\section*{Two surface parameters from the depth of a coating}

A cylindrical pore of width $d$ = 200 nm is exposed to the vapour of a model aminosilane of molecular mass 131 amu at 500 K. The pressure at the pore mouth is held at 10 Pa. Each exposure starts with a fresh, bare pore, so long that it is treated as semi-infinite. The coverage $\theta(z)$, measured relative to saturation, is integrated over the distance $z$ from the mouth. This gives the saturated-equivalent depth
\begin{equation}
h=\int_0^\infty \theta\,dz ,
\label{eq:h}
\end{equation}
the length of fully covered pore that would hold the same amount. The following readings were made for this exercise and rounded to three figures.

\begin{center}
\begin{tabular}{lcc}
Reading & Exposure time (s) & Depth $h$ ($\mu$m)\\
\hline
1 (short) & 0.5 & 12.2\\
2 (long) & 10 & 111\\
3 (kept for a check) & 2 & 39.8
\end{tabular}
\end{center}

Each depth has an independent relative standard error $\sigma$ of 2\%, rounding included. The width, times, temperature, mass and pressure are taken as exact until stated otherwise.

Two parameters are unknown. The first, $b$, is the probability that a molecule striking the bare wall reacts. The second, $K$, is the number of molecules bound per wall area at saturation. Your task is to find both, with their errors.

\subsection*{Step 1: Balance the molecules}

The premises are free-molecular flow with diffuse wall scattering, irreversible Langmuir uptake with reaction probability $b(1-\theta)$, and quasi-steady diffusion, in which the change of the gas stored in the pore is dropped from the balance. For mean molecular speed $\bar v$, the Knudsen diffusivity of a long cylinder is $d\bar v/3$, and gas of number density $n$ strikes the wall at the rate $n\bar v/4$ per area.

\textbf{Predict.} Diffusion acts through the cross-section $\pi d^2/4$ and reaction acts on the perimeter $\pi d$. Which length can you build from $d$ and $b$?

\textbf{Answer.} For a slice of the pore,
\begin{equation}
\frac{d\bar v}{3}\,\frac{\pi d^2}{4}\,\frac{\partial^2 n}{\partial z^2}
=\pi d\,b(1-\theta)\,\frac{n\bar v}{4}.
\end{equation}
The speed cancels, leaving
\begin{equation}
\frac{\partial^2 n}{\partial z^2}=\frac{(1-\theta)\,n}{l^2},
\qquad l=\frac{d}{\sqrt{3b}} .
\label{eq:l}
\end{equation}

Let $n_0$ be the density at the mouth, and set $u=n/n_0$ and $x=z/l$. For an ideal gas with Maxwellian velocities, the wall flux at the mouth is
\begin{equation}
F=\frac{P}{\sqrt{2\pi m k_BT}} .
\end{equation}
The coverage obeys $K\,\partial\theta/\partial t=b(1-\theta)Fu$. With the scaled dose $s=bFt/K$, the two balances become
\begin{equation}
\frac{\partial^2u}{\partial x^2}=(1-\theta)u=\frac{\partial\theta}{\partial s},
\qquad u(0,s)=1 ,
\label{eq:pair}
\end{equation}
with $\theta=0$ at $s=0$ and no vapour infinitely deep in the pore.

\subsection*{Step 2: Turn two equations into one}

\textbf{Predict.} The coverage at a point depends on all the vapour that has passed there. Which integral of $u$ should replace $u$ and $\theta$?

\textbf{Answer.} Use the local dose
\begin{equation}
\phi(x,s)=\int_0^s u(x,s')\,ds' .
\end{equation}
The second equality in (\ref{eq:pair}) integrates to $\theta=1-e^{-\phi}$. Integrating $\partial^2u/\partial x^2=\partial\theta/\partial s$ over the dose then gives
\begin{equation}
\frac{\partial^2\phi}{\partial x^2}=1-e^{-\phi},\qquad \phi(0,s)=s .
\label{eq:phi}
\end{equation}
Multiply by $\partial\phi/\partial x$ and integrate from $x$ to infinity, where $\phi$ and its slope vanish:
\begin{equation}
\frac12\left(\frac{\partial\phi}{\partial x}\right)^2=\phi-1+e^{-\phi}.
\label{eq:first}
\end{equation}
The second derivative is positive and the slope vanishes at infinity, so the slope is negative at every finite $x$.

\textbf{Predict.} Do you need the whole profile $\phi(x)$ to find $h$?

\textbf{Answer.} No. Since $\theta=\partial^2\phi/\partial x^2$, the integral of the coverage is minus the slope at the mouth, and (\ref{eq:first}) supplies that slope at $\phi=s$:
\begin{equation}
h=l\,g(s),\qquad g(s)=\sqrt{2\left(s-1+e^{-s}\right)} .
\label{eq:law}
\end{equation}

\subsection*{Step 3: Ask what each reading can tell}

For small $s$ the bracket in $g$ tends to $s^2/2$, and for large $s$ its leading term is $s$. The leading forms of the depth are therefore
\begin{equation}
h\to ls=d\sqrt{\frac b3}\,\frac{Ft}{K}\quad(s\to0),
\qquad
h\to l\sqrt{2s}=d\sqrt{\frac{2Ft}{3K}}\quad(s\to\infty).
\label{eq:limits}
\end{equation}

\textbf{Predict.} Which parameter drops out at large dose?

\textbf{Answer.} The reaction probability $b$. In that limit the depth is set by diffusion and by the number of sites to be filled. A long exposure thus informs on $K$, and a short one brings in $b$.

Between the limits, use the local exponent
\begin{equation}
\gamma(s)=\frac{d\ln g}{d\ln s}
=\frac{s\left(1-e^{-s}\right)}{2\left(s-1+e^{-s}\right)} .
\label{eq:gamma}
\end{equation}
It tends to 1 at small dose and to $1/2$ at large dose. Its derivative is
\begin{equation}
\frac{d\gamma}{ds}=-\,\frac{e^{-s}\left[4\sinh^2(s/2)-s^2\right]}{2\left(s-1+e^{-s}\right)^2}<0 ,
\label{eq:dgamma}
\end{equation}
because $2\sinh(s/2)>s$ for positive $s$. Hence $\gamma$ falls steadily and stays between $1/2$ and 1.

\subsection*{Step 4: Invert the readings}

Let $r=t_2/t_1$, so that $s_2=rs_1$. The unknown length $l$ cancels from the ratio of the depths:
\begin{equation}
\frac{h_2}{h_1}=\frac{g(rs_1)}{g(s_1)} .
\label{eq:ratio}
\end{equation}

\textbf{Predict.} Could two different values of $s_1$ give the same ratio?

\textbf{Answer.} No. The logarithmic derivative of the right-hand side with respect to $s_1$ is $[\gamma(rs_1)-\gamma(s_1)]/s_1$, which is negative for $r>1$. The ratio falls from $r$ at small dose to $\sqrt r$ at large dose, so each value strictly between these limits belongs to one $s_1$.

Here $r$ = 20.0, and the limits are 20.0 and 4.47. The measured ratio, 9.10, lies between them. Solving (\ref{eq:ratio}) numerically gives $s_1$ = 0.514 and $s_2$ = 10.3. The parameters follow in sequence:
\begin{equation}
l=\frac{h_1}{g(s_1)},\qquad
b=\frac{d^2}{3l^2},\qquad
K=\frac{bFt_1}{s_1} .
\label{eq:inverse}
\end{equation}
The results are
\begin{itemize}
\item $l$ = 25.8 $\mu$m;
\item $b$ = 2.01 × 10⁻⁵;
\item $K$ = 2.01 molecules per nm$^2$.
\end{itemize}

\subsection*{Step 5: Carry the errors through}

Write $\epsilon_i=\delta\ln h_i$ for a small relative error in reading $i$, and $\gamma_i=\gamma(s_i)$. With the times exact, $\delta\ln s_2=\delta\ln s_1$. To first order, (\ref{eq:law}) gives
\begin{equation}
\epsilon_1=\delta\ln l+\gamma_1\,\delta\ln s_1,\qquad
\epsilon_2=\delta\ln l+\gamma_2\,\delta\ln s_1 .
\end{equation}

\textbf{Predict.} What happens if the two exponents are nearly equal?

\textbf{Answer.} The two equations become nearly the same, and their solution has a small denominator:
\begin{equation}
\delta\ln s_1=\frac{\epsilon_1-\epsilon_2}{\gamma_1-\gamma_2},\qquad
\delta\ln l=\frac{\gamma_1\epsilon_2-\gamma_2\epsilon_1}{\gamma_1-\gamma_2} .
\label{eq:solve}
\end{equation}
From (\ref{eq:inverse}), $\delta\ln b=-2\,\delta\ln l$ and $\delta\ln K=\delta\ln b-\delta\ln s_1$. Therefore
\begin{equation}
\delta\ln b=\frac{2\gamma_2\epsilon_1-2\gamma_1\epsilon_2}{\gamma_1-\gamma_2},
\qquad
\delta\ln K=\frac{(2\gamma_2-1)\epsilon_1-(2\gamma_1-1)\epsilon_2}{\gamma_1-\gamma_2} .
\label{eq:errors}
\end{equation}
For independent errors of equal size $\sigma$, the squares add:
\begin{equation}
\frac{\sigma_b}{b}=\frac{2\sigma\sqrt{\gamma_1^2+\gamma_2^2}}{\gamma_1-\gamma_2},
\qquad
\frac{\sigma_K}{K}=\frac{\sigma\sqrt{(2\gamma_1-1)^2+(2\gamma_2-1)^2}}{\gamma_1-\gamma_2} .
\label{eq:sigmas}
\end{equation}

The exponents are $\gamma_1$ = 0.921 and $\gamma_2$ = 0.554. The relative standard errors are 12\% for $b$ and 4.6\% for $K$. The order of the two is no accident of these readings: since $0<2\gamma_i-1<2\gamma_i$, equation (\ref{eq:sigmas}) makes $K$ the better determined parameter for any pair of doses.

\textbf{Predict.} Can a better choice of the two exposure times bring the relative error of $b$ down to $\sigma$?

\textbf{Answer.} No. Put $\rho=\gamma_2/\gamma_1$, which lies between $1/2$ and 1. Then
\begin{equation}
\frac{\sigma_b}{b}=2\sigma\,\frac{\sqrt{1+\rho^2}}{1-\rho}>2\sqrt5\,\sigma ,
\label{eq:bound}
\end{equation}
because the fraction grows with $\rho$ and equals $\sqrt5$ at $\rho=1/2$. With the present $\sigma$, the bound is 8.9\%. It is approached when reading 1 moves towards zero dose and reading 2 towards infinite dose at fixed $\sigma$.

\textbf{Predict.} Suppose instead that the depth scale is wrong, so that both depths are too large by the same small fraction $\epsilon$. Is this error amplified by the small denominator too?

\textbf{Answer.} No. Setting $\epsilon_1=\epsilon_2=\epsilon$ in (\ref{eq:errors}) cancels the denominator and gives $\delta\ln b=\delta\ln K=-2\epsilon$. The ratio of depths, and with it $s_1$, is untouched.

Errors in the conditions follow from (\ref{eq:inverse}) in the same way. A relative error in $d$ enters both $b$ and $K$ twice over. A relative error in $P$ enters $K$ once and leaves $b$ unchanged, because $b$ is found from $d$, the depths and the ratio of times.

\subsection*{Step 6: Test the model with the reading held back}

Two readings whose ratio lies between the limits of Step 4 are fitted exactly by the two parameters. The third reading gives a further test. Its predicted depth is $\hat h_3=l\,g(s_3)$ with $s_3=s_1t_3/t_1$.

\textbf{Predict.} Will the error of $\hat h_3$ be as large as that of $b$?

\textbf{Answer.} Insert (\ref{eq:solve}) into $\delta\ln\hat h_3=\delta\ln l+\gamma_3\,\delta\ln s_1$:
\begin{equation}
\delta\ln\hat h_3=w_1\epsilon_1+w_2\epsilon_2,\qquad
w_1=\frac{\gamma_3-\gamma_2}{\gamma_1-\gamma_2},\quad
w_2=\frac{\gamma_1-\gamma_3}{\gamma_1-\gamma_2} .
\label{eq:weights}
\end{equation}
For an intermediate dose both weights are positive and they add to 1. The relative error of the prediction is then a weighted mean of the relative errors of the two readings, so the relative standard error of $\hat h_3$ is smaller than $\sigma$, although that of $b$ is larger.

The prediction is 39.6 $\mu$m, against a reading of 39.8 $\mu$m. Their logarithmic difference is 0.38\%. Its expected standard error, $\sigma\sqrt{1+w_1^2+w_2^2}$, is 2.5\%. The third reading is consistent with the model.

Step 6 is illustrated by the depth $h$ plotted against exposure time, with the pore width, temperature and pressure held at their given values and with the inferred $b$ = 2.01 × 10⁻⁵ and $K$ = 2.01 molecules per nm$^2$. The full law passes through readings 1 and 2 by construction, and reading 3, which was not used in the fit, falls close to it. Readings 1 and 2 lie near the small-dose and large-dose limits respectively, while reading 3 tests the bend between them, where the full law runs clearly below both limiting lines.

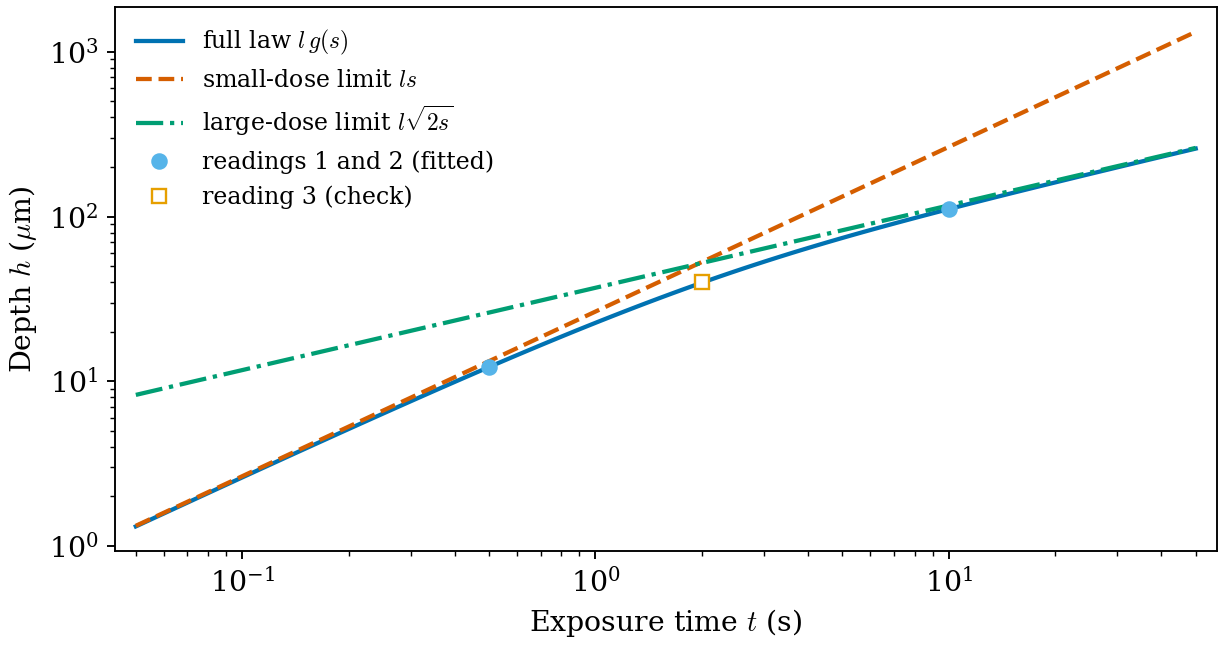

\subsection*{Step 7: Compare with the hidden values}

The readings were computed from (\ref{eq:law}) with $b$ = 0.00002 and $K$ = 2 molecules per nm$^2$, and then rounded. The inferred values differ from these by 0.43\% and 0.57\%. Both differences lie within the standard errors of Step 5.